\section*{How heavy is a wide Holstein polaron in one dimension?}

An electron in a deformable ribbon widens the ribbon where it sits, and the widened region in turn holds the electron. When the electron moves, the widening has to move too. This guide derives the mass of the pair. At each \textbf{Predict} prompt, stop and write down your answer before reading on.

\subsection*{1. Premises and conventions}

Divide a narrow graphene nanoribbon into segments of length $a$ along its axis, numbered by $n$. The model rests on these premises.

\begin{itemize}
\item One electron occupies one orbital per segment, with amplitude $\psi_n$ and $\sum_n|\psi_n|^2=1$. Neighbouring segments are joined by a hopping energy $-t$, with $t>0$.
\item Each segment has one width-breathing coordinate $x_n$, with mode mass $M$, stiffness $K$ and frequency $\omega_0=\sqrt{K/M}$. Breathing motions of different segments are not coupled directly.
\item Widening a segment lowers its orbital energy by $Ax_n$, with $A>0$.
\item The coordinates $x_n$ are classical, the electron is quantum mechanical, and there is no thermal motion.
\item The polaron extends over many segments, so $n$ may be replaced by a continuous variable $s$.
\end{itemize}

Time is written $\tau$, because $t$ is the hopping energy. The total energy is
\begin{equation}
E=-t\sum_n(\psi_n^*\psi_{n+1}+\psi_{n+1}^*\psi_n)-A\sum_n x_n|\psi_n|^2+\sum_n\left(\frac{M\dot x_n^2}{2}+\frac{Kx_n^2}{2}\right).
\label{eq:H}
\end{equation}
We measure the coupling by
\begin{equation}
E_p=\frac{A^2}{2K},\qquad \lambda=\frac{E_p}{2t}.
\end{equation}

By normalisation, the hopping term equals $-2t+t\sum_n|\psi_{n+1}-\psi_n|^2$. In the continuum the difference becomes a derivative, and
\begin{equation}
E=-2t+\int\left(t|\psi_s|^2-Ax|\psi|^2+\frac{Mx_\tau^2}{2}+\frac{Kx^2}{2}\right)ds,
\label{eq:E}
\end{equation}
where subscripts $s$ and $\tau$ denote derivatives and $\int|\psi|^2ds=1$. The equations of motion are
\begin{equation}
i\hbar\psi_\tau=-2t\psi-t\psi_{ss}-Ax\psi,\qquad Mx_{\tau\tau}=-Kx+A|\psi|^2.
\label{eq:eom}
\end{equation}

With $x=0$, a plane wave of small wave number $q$ per segment has energy $-2t+tq^2$. The physical wave number is $q/a$, so the bare band mass is
\begin{equation}
m=\frac{\hbar^2}{2ta^2}.
\label{eq:m}
\end{equation}

\subsection*{2. The polaron at rest}

\textbf{Predict:} what shape does the distortion take when nothing moves?

Setting $x_{\tau\tau}=0$ in (\ref{eq:eom}) gives a distortion proportional to the electron density:
\begin{equation}
X_0(s)=\frac{A}{K}\phi_0^2(s).
\label{eq:X0}
\end{equation}
Here $\phi_0$ is the real, static electron profile. Let its level lie at $-2t-\eta$. Since $AX_0=2E_p\phi_0^2$,
\begin{equation}
-t\phi_0''-2E_p\phi_0^3=-\eta\phi_0.
\label{eq:nls}
\end{equation}
Multiply by $2\phi_0'$ and integrate. The integration constant vanishes because $\phi_0$ and $\phi_0'$ vanish far away:
\begin{equation}
t\phi_0'^2+E_p\phi_0^4=\eta\phi_0^2.
\end{equation}
The localised solution centred at $s=0$ is
\begin{equation}
\phi_0=\sqrt{\frac{\eta}{E_p}}\,\mathrm{sech}(\kappa s),\qquad \kappa=\sqrt{\frac{\eta}{t}}.
\end{equation}
Because $\int\mathrm{sech}^2(\kappa s)\,ds=2/\kappa$, normalisation requires $2\sqrt{\eta t}/E_p=1$. Hence
\begin{equation}
\eta=\frac{E_p^2}{4t},\qquad \kappa=\frac{E_p}{2t}=\lambda,\qquad \phi_0^2=\frac{\kappa}{2}\,\mathrm{sech}^2(\kappa s).
\label{eq:sol}
\end{equation}

Two conditions can now be stated in terms of the parameters. The profile is wide compared with a segment when $\kappa\ll1$, that is, $E_p\ll2t$. The second concerns the electron's excitation energy. In the frozen well $-2t\kappa^2\mathrm{sech}^2(\kappa s)$, the function $\tanh(\kappa s)$ solves the electron equation at the band edge $-2t$. It has one node, so by the oscillation theorem one level lies below the edge: the level we found. Thus $\eta$ is the gap to the next electron states, and the adiabatic premise behind the classical lattice is
\begin{equation}
\hbar\omega_0\ll\eta=\frac{E_p^2}{4t}.
\label{eq:adiabatic}
\end{equation}

\subsection*{3. Setting the polaron in motion}

Let the polaron advance by $u$ segments per unit time, so its velocity is $v=au$. Try
\begin{equation}
\psi=\phi(s-u\tau)\,e^{i(qs-\Omega\tau)},\qquad x=X(s-u\tau),
\end{equation}
with real $\phi$ and $X$.

\textbf{Predict:} which wave number $q$ lets the electron keep pace with the distortion?

Insert the trial form into the electron equation and collect the terms in $i\phi'$. They give $-\hbar u=-2tq$, so
\begin{equation}
q=\frac{\hbar u}{2t}.
\label{eq:q}
\end{equation}
The remaining terms form a static equation in the moving frame, with $tq^2$ added to the energy. The lattice equation becomes
\begin{equation}
Mu^2X''+KX=A\phi^2.
\end{equation}
We solve it in powers of $u^2$:
\begin{equation}
X=\frac{A}{K}\left[\phi^2-\frac{u^2}{\omega_0^2}(\phi^2)''+\dots\right].
\label{eq:Xu}
\end{equation}

The electron profile must respond to this change. Put $y=\kappa s$ in the moving frame, $S=\mathrm{sech}\,y$ and $\epsilon=2\kappa^2u^2/\omega_0^2$, and write $\phi=\sqrt{\kappa/2}\,(S+\epsilon f)$. Denote the first-order change of $\eta$ by $\epsilon t\kappa^2g$. Collecting the terms of first order in $\epsilon$ gives
\begin{equation}
-f''+f-6S^2f=-gS-(S^2)''S,
\label{eq:f}
\end{equation}
where primes are now derivatives with respect to $y$. This equation is solved by
\begin{equation}
f=S^3-\frac{S}{3}+\frac{2}{3}yS',\qquad g=\frac{4}{3}.
\label{eq:fsol}
\end{equation}
It is localised and satisfies $\int Sf\,dy=0$, so the norm is preserved to this order. Both $\phi$ and $X$ therefore differ from their static forms by terms of order $u^2$.

\subsection*{4. Why the change of shape drops out}

Insert the moving state into (\ref{eq:E}). The phase contributes $tq^2$, and $x_\tau=-uX'$, with the prime again denoting $d/ds$. Therefore
\begin{equation}
E=W[\phi,X]+tq^2+\frac{Mu^2}{2}\int X'^2ds,
\label{eq:Eu}
\end{equation}
with
\begin{equation}
W[\phi,X]=-2t+\int\left(t\phi'^2-AX\phi^2+\frac{KX^2}{2}\right)ds.
\end{equation}

\textbf{Predict:} the shape changes at order $u^2$. Does $W$ change at that order as well?

Vary $W$ about the static state. After one integration by parts,
\begin{equation}
\delta W=2\int(-t\phi_0''-AX_0\phi_0)\,\delta\phi\,ds+\int(KX_0-A\phi_0^2)\,\delta X\,ds.
\end{equation}
The second integral vanishes by (\ref{eq:X0}). By (\ref{eq:nls}), the first equals $-2\eta\int\phi_0\,\delta\phi\,ds$, which vanishes to first order because the norm is fixed. A shape change of order $u^2$ thus alters $W$ at order $u^4$.

In the last term of (\ref{eq:Eu}), the factor $u^2$ is already present, so $X$ may be replaced by $X_0$. Rigid translation of the static distortion therefore gives the energy correctly through order $u^2$. Using (\ref{eq:q}),
\begin{equation}
E=E_0+\frac{u^2}{2}\left[\frac{\hbar^2}{2t}+M\int X_0'^2ds\right]+O(u^4),
\end{equation}
where $E_0=W[\phi_0,X_0]$. With $u=v/a$ this is $E=E_0+m^*v^2/2+O(v^4)$, where
\begin{equation}
m^*=m+m_L,\qquad m_L=\frac{M}{a^2}\int X_0'^2ds.
\label{eq:mL}
\end{equation}

The momentum confirms this reading. Translation invariance of the continuum equations gives the conserved quantity
\begin{equation}
P=\frac{1}{a}\left[\hbar\int\mathrm{Im}(\psi^*\psi_s)\,ds-M\int x_\tau x_s\,ds\right].
\end{equation}
For the moving state, its leading term is $P=(\hbar q+Mu\int X_0'^2ds)/a=(m+m_L)v$. Hence $E=E_0+P^2/(2m^*)$ to second order in $P$, and $m^*$ is the effective mass in the usual sense.

\subsection*{5. Evaluating the lattice mass}

\textbf{Predict:} if the polaron becomes narrower, does $m_L$ rise or fall? Consider how steep the moving distortion is.

From (\ref{eq:sol}),
\begin{equation}
\frac{d\phi_0^2}{ds}=-\kappa^2\,\mathrm{sech}^2(\kappa s)\tanh(\kappa s).
\end{equation}
Square this and substitute $z=\tanh(\kappa s)$, for which $dz=\kappa\,\mathrm{sech}^2(\kappa s)\,ds$:
\begin{equation}
\int\left(\frac{d\phi_0^2}{ds}\right)^2ds=\kappa^3\int_{-1}^{1}z^2(1-z^2)\,dz=\frac{4\kappa^3}{15}.
\label{eq:int}
\end{equation}
The prefactor follows from $K=M\omega_0^2$:
\begin{equation}
M\frac{A^2}{K^2}=\frac{A^2}{K\omega_0^2}=\frac{2E_p}{\omega_0^2}.
\end{equation}
Combining these results with $\kappa=E_p/(2t)$,
\begin{equation}
m_L=\frac{2E_p}{\omega_0^2a^2}\,\frac{4}{15}\left(\frac{E_p}{2t}\right)^3=\frac{E_p^4}{15\,t^3\omega_0^2a^2}.
\end{equation}
At fixed $E_p$, $\omega_0$ and $a$, a narrower polaron has larger $\kappa$, and its lattice mass $m_L$ rises in proportion to $\kappa^3$.

Divide by the band mass (\ref{eq:m}) to obtain the result:
\begin{equation}
\frac{m^*}{m}=1+\frac{2E_p^4}{15\,t^2(\hbar\omega_0)^2}=1+\frac{32}{15}\lambda^4\left(\frac{t}{\hbar\omega_0}\right)^2.
\label{eq:result}
\end{equation}

\textbf{Predict:} which term dominates in the adiabatic regime?

Since $\eta=t\lambda^2$, the result can also be written
\begin{equation}
\frac{m^*}{m}=1+\frac{32}{15}\left(\frac{\eta}{\hbar\omega_0}\right)^2.
\label{eq:eta}
\end{equation}
Condition (\ref{eq:adiabatic}) makes the second term large, so the lattice carries most of the mass. The premises of the result are a classical lattice with $\hbar\omega_0\ll E_p^2/(4t)$, a wide polaron with $E_p\ll2t$, and slow motion with $\epsilon\ll1$, or $v\ll a\omega_0/\kappa$.

\subsection*{6. A nanoribbon in numbers}

Consider a model nanoribbon with assumed segment length $a=0.4$ nm, assumed hopping energy $t=1.5$ eV, assumed coupling energy $E_p=0.9$ eV and assumed breathing quantum $\hbar\omega_0=15$ meV.

First check the premises. The inverse width is $\kappa=0.300$, less than one third, so the decay length $a/\kappa=1.33$ nm spans more than three segments. The gap is $\eta=135$ meV, and the breathing quantum is less than an eighth of it. The velocity must remain well below $a\omega_0/\kappa=30.4$ km/s.

\textbf{Predict:} use (\ref{eq:eta}) to estimate the mass ratio from $\eta/(\hbar\omega_0)=9.00$.

The band mass is $m=0.159\,m_e$, where $m_e$ is the free-electron mass. Equation (\ref{eq:result}) gives
\begin{equation}
\frac{m^*}{m}=173.8,\qquad m^*=27.6\,m_e.
\end{equation}

The continuum step in (\ref{eq:int}) can be checked for this profile. Replacing the integral by a sum of $(d\phi_0^2/ds)^2$ over the segments $s=n$ gives $m^*/m=173.8$. In this model the electron supplies one unit of the mass ratio, and the travelling change in ribbon width supplies the other 172.8.

The mass ratio climbs steeply with the coupling energy for each breathing quantum shown. The curves give $m^*/m$ from (\ref{eq:result}) against $E_p$ for three values of $\hbar\omega_0$, with $t=1.5$ eV held fixed. At any given $E_p$ the softest breathing mode gives the heaviest polaron; the ribbon above lies on the lowest curve, at $E_p=0.9$ eV.

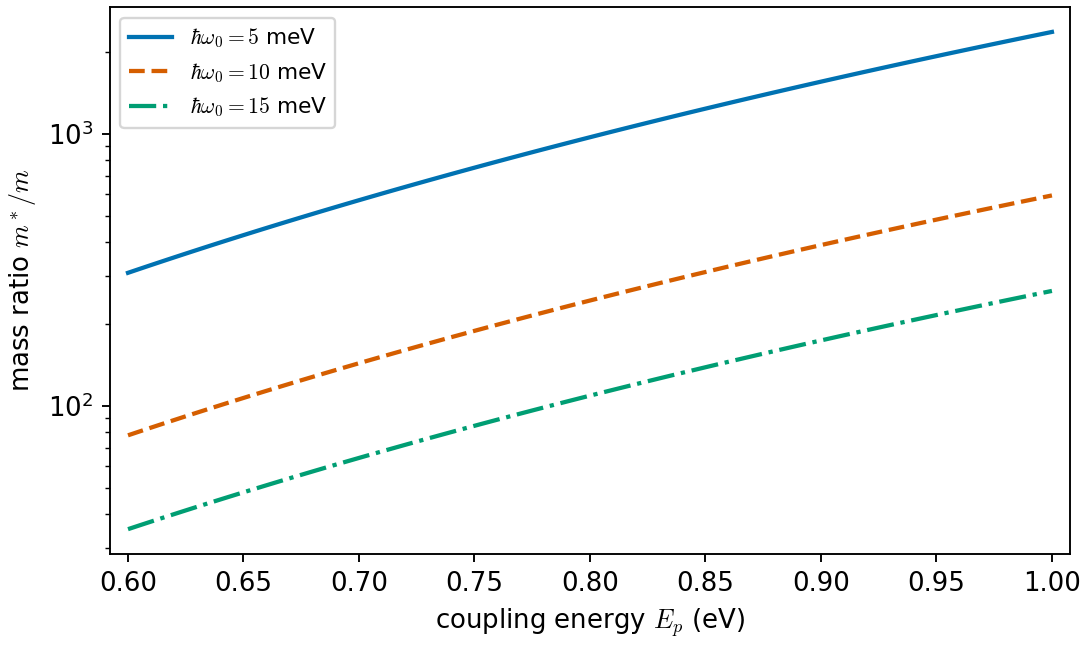

